# The tunnelling doublet: Herring's formula and Hund's stereomutation time

In a symmetric double well the two lowest levels are separated by an energy $D$, which is fixed by one wavefunction and its slope at the centre of the barrier. The localised combination of these two levels turns into its mirror image in the time $h/(2D)$. Both statements follow from four premises.

## 1. Premises and conventions

A coordinate $x$ on the real line, with mass $m$, has the Hamiltonian

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+V(x).\tag{1}$$

- **P1, confinement and symmetry.** The potential is real and smooth, tends to $+\infty$ as $|x|\to\infty$, and obeys $V(-x)=V(x)$.
- **P2, two wells.** The potential has three stationary points: minima at $x=\pm a$, with $V(\pm a)=0$ and $V''(\pm a)=m\omega^2>0$, and a maximum of height $V_0$ at $x=0$.
- **P3, semiclassical limit.** The oscillator length $\ell=\sqrt{\hbar/(m\omega)}$ is small compared with $a$. Formally we let $\hbar\to0$ at fixed $m$ and $V$, so that $\ell/a\to0$ and $\hbar\omega/V_0\to0$. The sign $\simeq$ joins two quantities whose ratio tends to 1 in this limit.
- **P4, isolation.** Between preparation and measurement the state obeys $i\hbar\,\partial_t\Psi=H\Psi$.

A prime means $d/dx$, $h=2\pi\hbar$, and $e$ is the base of natural logarithms. Sections 2 to 4 use P1 and none of the other premises.

## 2. Parity of the stationary states

The parity operator $\Pi$ is defined by $(\Pi f)(x)=f(-x)$. Applying it twice restores $f$, so its eigenvalues are $\pm1$. The second derivative is unchanged by $x\to-x$, and so is $V$. Hence $\Pi$ commutes with $H$.

> **Predict.** A classical particle can rest in either well. Can an eigenstate of $H$ have more probability on one side of the barrier than on the other?

It cannot, because no level is degenerate. A confining potential has a discrete spectrum, with eigenfunctions that decay at infinity together with their slopes. Let $f_1$ and $f_2$ be eigenfunctions with the same energy. The Schrödinger equation gives

$$(f_1f_2'-f_2f_1')'=f_1f_2''-f_2f_1''=0,$$

so the Wronskian $f_1f_2'-f_2f_1'$ is constant. It vanishes at infinity and therefore everywhere, which makes $f_2$ a multiple of $f_1$.

If $\psi$ is an eigenfunction, then $\Pi\psi$ and $\psi^*$ are eigenfunctions with the same energy, and hence multiples of $\psi$. Thus $\psi$ is even or odd, and it may be chosen real. In either case $\psi^2$ is even, and each half-line carries probability $1/2$.

By Sturm's oscillation theorem the ground state has no node and the first excited state has one. An odd function vanishes at the origin, so the ground state is even. An even function with a single node would have both zero value and zero slope at the origin, and such a solution vanishes identically. The first excited state is therefore odd, with its node at $x=0$.

Call these two normalised states $\psi_+$ (even) and $\psi_-$ (odd), and choose their signs so that both are positive for $x>0$. Their energies $E_+<E_-$ define the splitting and the centre of the doublet:

$$D=E_--E_+,\qquad \bar E=\tfrac12(E_++E_-).\tag{2}$$

## 3. Localised states

> **Predict.** Which normalised combination of $\psi_+$ and $\psi_-$ puts the most probability on $x>0$?

Up to an overall phase, any such combination is $\cos\gamma\,\psi_++e^{i\chi}\sin\gamma\,\psi_-$ with $0\le\gamma\le\pi/2$. Squaring its modulus and integrating over $x>0$ gives

$$\tfrac12+J\sin2\gamma\cos\chi,\qquad J=\int_0^\infty\psi_+\psi_-\,dx>0.$$

The maximum lies at $\gamma=\pi/4$, $\chi=0$. The right-hand state $\phi$ and its mirror image $\phi_L=\Pi\phi$ are therefore

$$\phi=\frac{\psi_++\psi_-}{\sqrt2},\qquad \phi_L=\frac{\psi_+-\psi_-}{\sqrt2}.\tag{3}$$

They are orthonormal because $\psi_+$ and $\psi_-$ are. The probability that $\phi$ leaves on the left side is

$$w=\int_{-\infty}^0\phi^2\,dx=\tfrac12-J.\tag{4}$$

Applying $H$ to (3) and using $E_\pm=\bar E\mp D/2$ gives

$$H\phi=\bar E\phi-\tfrac12D\,\phi_L,\qquad H\phi_L=\bar E\phi_L-\tfrac12D\,\phi.\tag{5}$$

The localised states thus have the same mean energy, and the matrix element that couples them is $-D/2$.

## 4. Herring's formula

Multiply the Schrödinger equation for $\psi_-$ by $\psi_+$, multiply the one for $\psi_+$ by $\psi_-$, and subtract. The potential cancels, and the remaining second derivatives form a total derivative:

$$D\,\psi_+\psi_-=-\frac{\hbar^2}{2m}\left(\psi_+\psi_-'-\psi_-\psi_+'\right)'.\tag{6}$$

> **Predict.** Over which interval should (6) be integrated to obtain $D$? Try the whole line first.

On the whole line the left side gives zero by orthogonality and the right side gives zero by decay, so $D$ drops out. On the half-line $x>0$ the left side gives $DJ$, and the right side leaves a boundary term at the origin. Since $\psi_-(0)=0$,

$$DJ=\frac{\hbar^2}{2m}\,\psi_+(0)\,\psi_-'(0).\tag{7}$$

Parity also gives $\psi_+'(0)=0$. By (3), then, $\psi_+(0)=\sqrt2\,\phi(0)$ and $\psi_-'(0)=\sqrt2\,\phi'(0)$. Inserting these and $J=(1-2w)/2$ from (4) yields **Herring's formula**:

$$D=\frac{2\hbar^2}{m}\,\frac{\phi(0)\,\phi'(0)}{1-2w}.\tag{8}$$

The coefficient $\hbar^2/(2m)$ has been multiplied by 4: one factor 2 comes from the two square roots, and the other from $J$.

> **Predict.** Equation (8) rests on P1 alone, so it must hold for a single harmonic well. What should it give there?

It should give the oscillator's level spacing. In units where $\hbar$, the mass and the angular frequency equal 1, the two lowest states are $\psi_+=\pi^{-1/4}e^{-x^2/2}$ and $\psi_-=\sqrt2\,x\,\psi_+$. Then $\phi(0)\phi'(0)=1/\sqrt{2\pi}$ and $1-2w=2J=\sqrt{2/\pi}$. Equation (8) gives $D=1$, which is that spacing.

## 5. The localised state inside its well

From here on P2 and P3 apply as well. Measure the distance from the right-hand minimum towards the barrier by $s=(a-x)/\ell$. Taylor expansion of $V$ about $x=a$ gives

$$H=\hbar\omega\left[-\frac12\frac{d^2}{ds^2}+\frac{s^2}{2}+O\!\left(\frac{s^3\ell}{a}\right)\right].$$

As $\ell/a\to0$ each well becomes a harmonic oscillator. We use the harmonic approximation theorem, whose conditions are supplied by P1 to P3: for a confining potential with minima of nonzero curvature, the low levels and their eigenfunctions approach those of the separate oscillators. Here $\psi_\pm$ approach the even and odd combinations of the two oscillator ground states. By (3), $\phi$ approaches the right-hand one,

$$u=(\pi\ell^2)^{-1/4}\,e^{-s^2/2}.\tag{9}$$

The cubic term is odd in $s$ and has zero mean in this state. Its second-order shift and the first-order shift of the quartic term are both of order $\hbar\omega\,\ell^2/a^2$. Hence $E_\pm=\tfrac12\hbar\omega\,[1+O(\ell^2/a^2)]$.

The weight of $u$ on $x<0$ tends to zero, so $w\to0$, and Herring's formula becomes

$$D\simeq\frac{2\hbar^2}{m}\,\phi(0)\,\phi'(0).\tag{10}$$

> **Predict.** May we now put the Gaussian (9) into (10)?

We may not. At large $s$ the decay exponent is set by the integral of $\sqrt{2mV}/\hbar$ from the minimum outwards, which equals $s^2/2+O(s^3\ell/a)$. The Gaussian omits the second term, and this omission is justified for $s\ll(a/\ell)^{1/3}$. At the origin $s=a/\ell$, where the omitted term is of order $a^2/\ell^2$ and grows without bound. We need a solution that follows the actual potential through the barrier.

## 6. The localised state under the barrier

Set $E=\hbar\omega/2$. The inner turning points $\pm b$ are defined by $V(b)=E$ with $0<b<a$. Between them the classical momentum $p$ is imaginary, and we define

$$\kappa(x)=\frac{|p|}{\hbar}=\frac{\sqrt{2m\,[V(x)-E]}}{\hbar},\qquad S=\int_{-b}^{b}\kappa\,dx.\tag{11}$$

The Schrödinger equation at energy $E$ reads $\psi''=\kappa^2\psi$. Let $\sigma(x)=\int_0^x\kappa\,dx$, which is odd because $\kappa$ is even. Differentiating the WKB functions $f=\kappa^{-1/2}e^{\pm\sigma}$ twice gives

$$\frac{f''}{f}=\kappa^2+\frac34\left(\frac{\kappa'}{\kappa}\right)^2-\frac{\kappa''}{2\kappa}.$$

At fixed $x$ inside the barrier, $\kappa^2$ grows as $\hbar^{-2}$ while the last two terms stay finite. Near the well, where $\kappa$ approaches $s/\ell$ for large $s$, those terms are of order $s^{-4}$ relative to $\kappa^2$, and their accumulated effect on the exponent is of order $s^{-2}$. The WKB functions therefore solve the equation from the centre of the barrier up to any point with $s\gg1$.

One energy $E$ serves for both members of the doublet. A shift $\delta E$ changes $\sigma$ by an amount of size $\delta E\int m\,dx/(\hbar^2\kappa)$, which is of order $(\delta E/\hbar\omega)\ln(a/\ell)$. With the shifts found in Section 5 this is of order $(\ell/a)^2\ln(a/\ell)$, and it tends to zero.

> **Predict.** Which combinations of $e^{\sigma}$ and $e^{-\sigma}$ represent $\psi_+$ and $\psi_-$? What remains in their sum?

Parity selects

$$\psi_+\simeq A_+\frac{\cosh\sigma}{\sqrt\kappa},\qquad \psi_-\simeq A_-\frac{\sinh\sigma}{\sqrt\kappa}.$$

Towards the right-hand well $\sigma$ is large, and both hyperbolic functions approach $e^\sigma/2$. There both eigenfunctions must join the same function $u/\sqrt2$, so $A_+\simeq A_-$. Since $\cosh\sigma+\sinh\sigma=e^\sigma$, a single exponential remains in $\phi$ for $x\ge0$. Using $\sigma(x)=S/2-\int_x^b\kappa\,dx$ and collecting the constants into $N$, we have

$$\phi(x)\simeq\frac{N}{\sqrt{\kappa(x)}}\exp\left(-\int_x^b\kappa\,dx\right).\tag{12}$$

> **Predict.** Does $\kappa(0)$ appear as a factor in the product $\phi(0)\phi'(0)$?

It cancels. The integral from $0$ to $b$ is $S/2$, so $\phi(0)\simeq Ne^{-S/2}/\sqrt{\kappa(0)}$. Because $\kappa'(0)=0$, the slope at the origin comes from the exponential, and $\phi'(0)\simeq\kappa(0)\phi(0)$. Therefore

$$\phi(0)\,\phi'(0)\simeq N^2e^{-S}.\tag{13}$$

Each of the two factors supplies the decay through half the barrier, and together they supply the whole of $S$.

## 7. Matching, and the ground splitting

The constant $N$ follows from comparing (12) with the normalised Gaussian (9). Both hold in the window

$$1\ll s\ll(a/\ell)^{1/3},$$

which exists by P3. For instance, at $s=(a/\ell)^{1/6}$ both $s^{-2}$ and $s^3\ell/a$ tend to zero.

From the minimum out to this window we may use $V=\tfrac12\hbar\omega s^2$. The turning point is then at $s=1$, and $\kappa=\sqrt{s^2-1}/\ell$. The substitution $r=\cosh\eta$ turns the following integrand into $\sinh^2\eta$ and gives

$$\int_x^b\kappa\,dx=\int_1^s\sqrt{r^2-1}\,dr=\tfrac12\left[s\sqrt{s^2-1}-\operatorname{arcosh}s\right].\tag{14}$$

> **Predict.** The prefactor $\kappa^{-1/2}$ in (12) falls as $s^{-1/2}$, but the Gaussian has no power of $s$ in front. What removes the mismatch?

The logarithm hidden in $\operatorname{arcosh}s$ removes it. For large $s$,

$$s\sqrt{s^2-1}=s^2-\tfrac12+O(s^{-2}),\qquad \operatorname{arcosh}s=\ln2s+O(s^{-2}),$$

so that

$$\int_x^b\kappa\,dx=\frac{s^2}{2}-\frac14-\frac12\ln2s+O(s^{-2}).\tag{15}$$

Insert this in (12), together with $\kappa\simeq s/\ell$:

$$\phi\simeq N\sqrt{\frac{\ell}{s}}\;\sqrt{2s}\;e^{1/4}\,e^{-s^2/2}=N\sqrt{2\ell}\;e^{1/4}\,e^{-s^2/2}.$$

The dependence on $s$ is now that of (9). Equating the coefficients gives $N\sqrt{2\ell}\,e^{1/4}=(\pi\ell^2)^{-1/4}$, and squaring gives

$$N^2=\frac{1}{2\ell^2\sqrt{\pi e}}.\tag{16}$$

> **Predict.** Combine (10), (13) and (16). Which energy stands in front of $e^{-S}$?

The factors 2 cancel, and $\hbar^2/(m\ell^2)=\hbar\omega$. The **ground splitting** under P1 to P3 is

$$\boxed{D\simeq\frac{\hbar\omega}{\sqrt{\pi e}}\,e^{-S}},\qquad S=\frac1\hbar\int_{-b}^{b}|p|\,dx.\tag{17}$$

The factor $\sqrt\pi$ comes from the normalisation of the Gaussian, and $\sqrt e$ comes from the constant $-1/4$ in (15). This prefactor belongs to the convention in (11), in which both $|p|$ and the turning points are taken at the energy $\hbar\omega/2$ above the minima.

In the limit P3, $S$ grows as $1/\hbar$, so $D/(\hbar\omega)\to0$. The next oscillator levels lie near $3\hbar\omega/2$. The two lowest levels thus form a doublet whose width is small compared with its distance from the rest of the spectrum.

## 8. Hund's stereomutation time

Stereomutation means the conversion of a localised state into its mirror image. Prepare $\Psi(0)=\phi$ and let it evolve according to P4.

> **Predict.** What relative phase must $\psi_+$ and $\psi_-$ acquire to turn $\phi$ into $\phi_L$? How long does that take?

Each eigenfunction acquires the factor $e^{-iE_\pm t/\hbar}$. With $\theta=Dt/(2\hbar)$,

$$\Psi(t)=e^{-i\bar Et/\hbar}\,\frac{e^{i\theta}\psi_++e^{-i\theta}\psi_-}{\sqrt2}=e^{-i\bar Et/\hbar}\left(\cos\theta\,\phi+i\sin\theta\,\phi_L\right).\tag{18}$$

By the Born rule the probability of finding the mirror state is $\sin^2\theta$. It first reaches 1 at $\theta=\pi/2$, when the relative phase $2\theta$ equals $\pi$. This defines **Hund's stereomutation time**:

$$\boxed{\tau=\frac{\pi\hbar}{D}=\frac{h}{2D}}.\tag{19}$$

The original state returns, up to a phase, after $2\tau=h/D$, so the probability oscillates at the frequency $D/h$. Equation (19) needs P1 and P4. Adding P2 and P3 allows us to insert (17):

$$\tau\simeq\frac{\pi\sqrt{\pi e}}{\omega}\,e^{S}.\tag{20}$$

A measurement of the sign of $x$ follows the same oscillation. Because $\phi$ and $\phi_L$ are real, (18) gives $|\Psi|^2=\cos^2\theta\,\phi^2+\sin^2\theta\,\phi_L^2$. The weights of these two states on $x<0$ are $w$ and $1-w$, so

$$P(x<0)=w+(1-2w)\sin^2\theta.\tag{21}$$

> **Predict.** Probability that arrives on the left must pass through the origin. What relation does the continuity equation impose there?

It imposes Herring's formula. Since $\phi_L(0)=\phi(0)$ and $\phi_L'(0)=-\phi'(0)$, equation (18) gives $\Psi=\phi(0)e^{i\theta}$ and $\Psi'=\phi'(0)e^{-i\theta}$ at the origin, apart from their common phase. The probability current there is

$$j(0)=\frac\hbar m\operatorname{Im}(\Psi^*\Psi')=-\frac\hbar m\,\phi(0)\phi'(0)\sin2\theta.$$

By (21), $P(x<0)$ grows at the rate $(1-2w)(D/2\hbar)\sin2\theta$. Setting this equal to $-j(0)$ reproduces (8). The product $\phi(0)\phi'(0)$ thus measures the peak probability current through the barrier.

## 9. A superselection rule in the limit

> **Predict.** Section 2 showed that no stationary state is localised. How can the side nevertheless act as a conserved label?

Since $\sin^2\theta\le\theta^2$, the probability of conversion during an observation time $t$ is at most $(\pi t/2\tau)^2$. By (20), this tends to zero at any fixed $t$ in the limit P3.

Interference between the sides disappears from position measurements in the same limit. Let $F(x)$ be an observable with $|F|\le F_0$. Applying the Cauchy–Schwarz inequality on each half-line gives

$$|\langle\phi|F|\phi_L\rangle|\le2F_0\int_0^\infty|\phi(x)\,\phi(-x)|\,dx\le2F_0\sqrt{w(1-w)}.\tag{22}$$

The relative phase in a superposition of $\phi$ and $\phi_L$ enters the mean of $F$ through this matrix element, which vanishes as $w\to0$. The superposition then gives the same means as a statistical mixture with the same weights. This is a superselection rule between the two sides, for bounded functions of position and in the limit P3. It does not extend to all operators, since $\langle\phi|\Pi|\phi_L\rangle=1$.

## 10. Illustration: persistent currents in a flux qubit

Model an aluminium flux qubit as a dissipationless superconducting loop of inductance $L$, interrupted by one Josephson junction of critical current $I_c$ and capacitance $C$. The total flux $\Phi$ and the junction charge $Q$ obey $[\Phi,Q]=i\hbar$. In an applied flux $\Phi_x$ the model's Hamiltonian is

$$H=\frac{Q^2}{2C}+\frac{(\Phi-\Phi_x)^2}{2L}-\frac{\Phi_0I_c}{2\pi}\cos\frac{2\pi\Phi}{\Phi_0}.\tag{23}$$

Here $\Phi_0=h/(2q_e)$ is the flux quantum and $q_e$ is the elementary charge. The loop current is $I=(\Phi-\Phi_x)/L$.

> **Predict.** At $\Phi_x=\Phi_0/2$, what plays the part of the mass, and what does the mirror operation reverse?

Take the dimensionless coordinate $x=2\pi(\Phi-\Phi_x)/\Phi_0$. The cosine becomes $\cos(x+\pi)=-\cos x$. With $Q=-i\hbar\,d/d\Phi$, equation (23) takes the form (1), with parameters

$$m=C\left(\frac{\Phi_0}{2\pi}\right)^2,\qquad E_L=\frac1L\left(\frac{\Phi_0}{2\pi}\right)^2,\qquad \beta=\frac{2\pi LI_c}{\Phi_0}.$$

After subtraction of a constant that puts the minima at zero, the potential is $V=E_Lv(x)$, where

$$v(x)=\tfrac12(x^2-a^2)+\beta(\cos x-\cos a).\tag{24}$$

The capacitance supplies the mass. Since $I=\Phi_0x/(2\pi L)$, the mirror operation reverses the current, and $\phi$ and $\phi_L$ are the two persistent-current states.

The potential (24) satisfies P1, and its stationary points obey $x=\beta\sin x$. On $0<x<\pi$ the ratio $\sin x/x$ falls monotonically from 1 to 0. For $1<\beta<\pi$ there is therefore one root $a$ in that interval and none beyond it, so P2 holds. The minima carry the currents $\pm I_p$, and their curvature fixes $\omega$:

$$a=\beta\sin a,\qquad I_p=I_c\sin a,\qquad \omega^2=\frac{1-\beta\cos a}{LC}.\tag{25}$$

With the dimensionless parameter $g=\hbar/\sqrt{mE_L}$, the definitions (11) become

$$v(b)=\frac g2\sqrt{1-\beta\cos a},\qquad S=\frac2g\int_0^b\sqrt{2\,[v(x)-v(b)]}\,dx.\tag{26}$$

Take the assumed values $L=$ 200 pH, $C=$ 100 fF and $I_c=$ 2 µA. All the numbers that follow belong to this model. Solving (25) and (26) numerically gives:

| Quantity | Value |
|---|---|
| $\beta$ | 1.215 |
| $E_L/h$ | 817 GHz |
| $g$ | 0.0435 |
| Minimum $a$ | 1.061 |
| Persistent current $I_p$ | 1.75 µA |
| Well frequency $\omega/2\pi$ | 22.7 GHz |
| Barrier $V_0/h$ | 48.6 GHz |
| $\ell/a$ | 0.246 |
| Turning point $b$ | 0.759 |
| Action $S$ | 7.874 |

Equation (17) gives $D/h=$ 2.95 MHz. By (19), the circulating current reverses after $\tau=$ 169 ns.

Premise P3 is a limit, whereas this circuit has a finite $\ell/a$, so we compare with a numerical diagonalisation. Use sinc functions centred on the points $\pm x_j$, with $x_j=(j+\tfrac12)\Delta$ and $j=0,\dots,n-1$, and represent the potential by its values at those points. In this basis $-d^2/dx^2$ has the elements $K_r/\Delta^2$ between points $r$ steps apart, where

$$K_r=\frac1\pi\int_0^\pi q^2\cos(rq)\,dq,\qquad K_0=\frac{\pi^2}{3},\qquad K_{r\ne0}=\frac{2(-1)^r}{r^2}.$$

Even and odd combinations of mirror points separate the Hamiltonian into two blocks:

$$\frac{H^\pm_{jk}}{E_L}=\frac{g^2}{2\Delta^2}\left(K_{j-k}\pm K_{j+k+1}\right)+v(x_j)\,\delta_{jk}.\tag{27}$$

Their lowest eigenvalues give $E_\pm$. With $n=$ 30 and $\Delta=$ 0.08, so that the outermost point lies at 2.36, the splitting is $D/h=$ 2.61 MHz. A finer and wider grid, with $\Delta=$ 0.065, gives 2.61 MHz. The corresponding reversal time is 192 ns, and the semiclassical splitting is 1.13 times the numerical one.

> **Predict.** Quadruple the capacitance at fixed $L$ and $I_c$. What happens to $S$, to $\tau$, and to the ratio of the two splittings?

The potential is unchanged, while $\omega$ and $g$ are halved. In (26) and (27) this has the same effect as halving $\hbar$, so it is a step towards the limit P3. The action more than doubles, because $2/g$ doubles and the lower energy $v(b)$ enlarges both the integrand and the interval. It becomes $S=$ 18.69, and (17) and (19) give $D/h=$ 29.5 Hz and $\tau=$ 16.9 ms. Diagonalisation gives $D/h=$ 27.7 Hz, so the ratio of the two splittings has moved closer to 1, from 1.13 to 1.06. Halving the well frequency in this way lengthens the semiclassical reversal time of the model's persistent current by a factor of 1.0 × 10⁵.

The plot below shows the semiclassical splitting (17) against the capacitance at fixed $L=$ 200 pH and $I_c=$ 2 µA, with the two results of diagonalisation as points. The splitting falls by many orders of magnitude, because the factor $2/g$ in the action (26) grows as $\sqrt C$. On this logarithmic scale the error of (17) at the two points is barely visible.

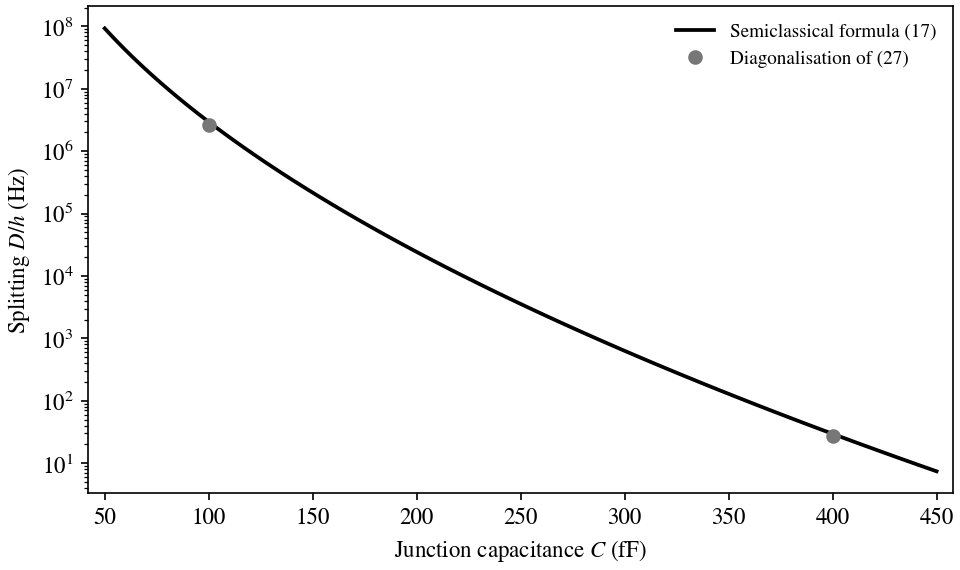

